# Graded buffer: parameters from the dislocation-free zone

## Model

A buffer of thickness $h$ on a thick (001) substrate has misfit $f'z$ at height $z$, with constant $f'>0$. Strains are small, add linearly and count positive in compression. Misfit dislocations form two equal perpendicular arrays, each with a continuous density $\rho(z)\ge0$ of lines per cross-sectional area. The biaxial modulus $M$, the misfit-relieving Burgers component $b_{\rm eff}$ and the line energy per length $E_d$ are constant. The elastic strain and the energy per wafer area are

$$\varepsilon(z)=f'z-b_{\rm eff}\int_0^z\rho\,dz',\qquad U=\int_0^h\left(M\varepsilon^2+2E_d\rho\right)dz.$$

## Equilibrium

A change $\delta\rho$ gives

$$\delta U=\int_0^h\left[g\,\delta\rho+M(\delta\varepsilon)^2\right]dz,\qquad g(z)=2E_d-2Mb_{\rm eff}\int_z^h\varepsilon\,dz'.$$

Since $\delta\rho\ge0$ wherever $\rho=0$, a profile minimises $U$ if $g=0$ where there are lines and $g\ge0$ elsewhere.

Take $\rho=\rho_0=f'/b_{\rm eff}$ below $z=h-w$, so that $\varepsilon=0$ there, and no lines above, so that $\varepsilon=f'(z-h+w)$. Then $g=2E_d-Mb_{\rm eff}f'w^2$ in the lower part, and $g$ exceeds this by $Mb_{\rm eff}f'(z-h+w)^2$ in the top zone. Both conditions hold when the lower value vanishes. Provided $w<h$, the zone thickness and surface strain are

$$w=\sqrt{\frac{2E_d}{Mb_{\rm eff}f'}},\qquad \varepsilon_s=f'w=\sqrt{\frac{2E_df'}{Mb_{\rm eff}}}.$$

The surface in-plane lattice parameter exceeds the substrate's by the fraction $d=f'h-\varepsilon_s=f'(h-w)$. The film force per width is

$$F=M\int_0^h\varepsilon\,dz=\tfrac12Mf'w^2=\frac{E_d}{b_{\rm eff}}.$$

## Data

Consider InAlAs graded to 52 % In over $h$ = 1 µm on GaAs. We model it as an equilibrium buffer with zero misfit at its base and treat $h$ as error-free. The readings are made up for this exercise and carry independent standard errors, so the inferred values are the model's.

| Reading | Method | Value |
|---|---|---|
| $d$ | in-situ electron diffraction | (3.28 ± 0.02) % |
| $w$ | cross-sectional micrograph | (90 ± 8) nm |
| $\rho_0$ | line count, one direction | (180 ± 20) µm⁻² |
| $F$ | wafer curvature | (15 ± 1) N/m |

**Task:** find $f'$, $\varepsilon_s$, $b_{\rm eff}$, $E_d$ and $M$ with their errors.

## Inversion and errors

Solving the relations for $d$, $\rho_0$ and $F$ in turn gives

$$f'=\frac{d}{h-w},\qquad b_{\rm eff}=\frac{f'}{\rho_0},\qquad E_d=Fb_{\rm eff},\qquad M=\frac{2F}{f'w^2}.$$

Define $r=w/(h-w)$, here 0.0989. To first order, $\delta\ln(h-w)=-r\,\delta\ln w$, so

$$\delta\ln f'=\delta\ln d+r\,\delta\ln w.$$

Each remaining result is a product of powers of $f'$ and the readings $x_i$. Adding logarithms therefore gives $\delta\ln q=\sum_i s_i\,\delta\ln x_i$ for each result $q$, with the $s_i$ tabulated below. On squaring and averaging, the cross terms of independent errors vanish:

$$\left(\frac{\sigma_q}{q}\right)^2=\sum_i s_i^2\left(\frac{\sigma_i}{x_i}\right)^2.$$

| $q$ | $s_d$ | $s_w$ | $s_\rho$ | $s_F$ | Result |
|---|---|---|---|---|---|
| $f'$ | 1 | $r$ | 0 | 0 | (3.60 ± 0.04) %/µm |
| $\varepsilon_s$ | 1 | $1+r$ | 0 | 0 | (0.32 ± 0.03) % |
| $b_{\rm eff}$ | 1 | $r$ | −1 | 0 | (0.20 ± 0.02) nm |
| $E_d$ | 1 | $r$ | −1 | 1 | (18.7 ± 2.4) eV/nm |
| $M$ | −1 | $-(2+r)$ | 0 | 1 | (103 ± 20) GPa |

The line count supplies 73 % of the variance of $E_d$, and the zone thickness supplies 89 % of that of $M$.

Reaching the same composition over twice the thickness halves $f'$. With the inferred $M$, $b_{\rm eff}$ and $E_d$, the zone then widens to 127 nm and the surface strain falls to 0.23 %.

How does slower grading redistribute the strain left near the surface? The plot shows $\varepsilon$ against depth for buffers 1 µm and 2 µm thick, with the same final composition and the same $M$, $b_{\rm eff}$ and $E_d$. In each, the strain falls linearly to zero across the dislocation-free zone, and the two triangles have equal areas because the film force $F=E_d/b_{\rm eff}$ does not depend on $f'$.

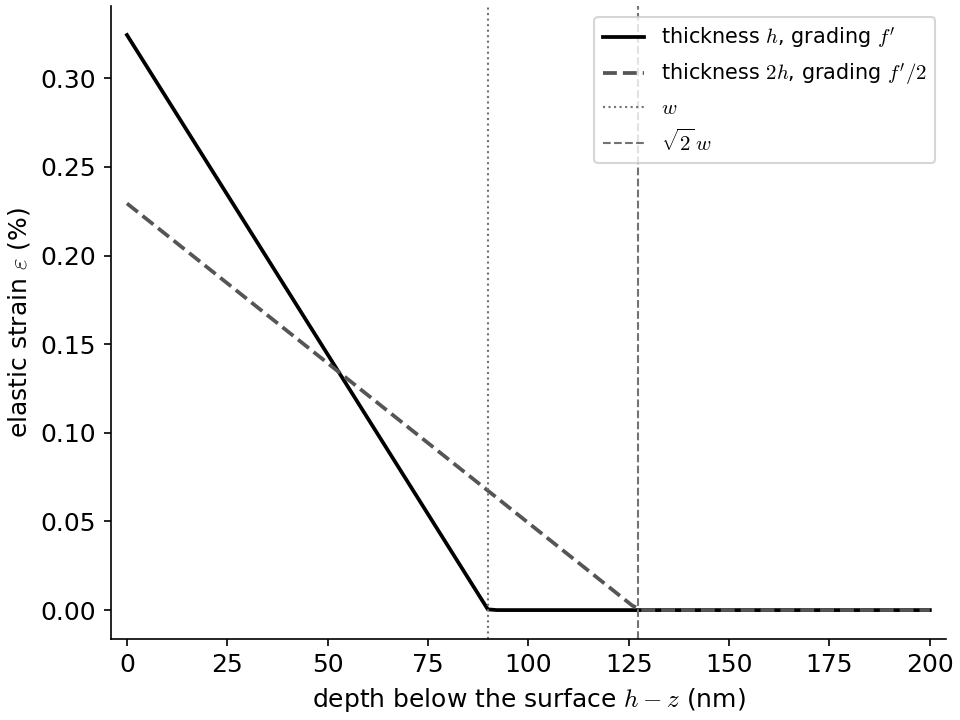

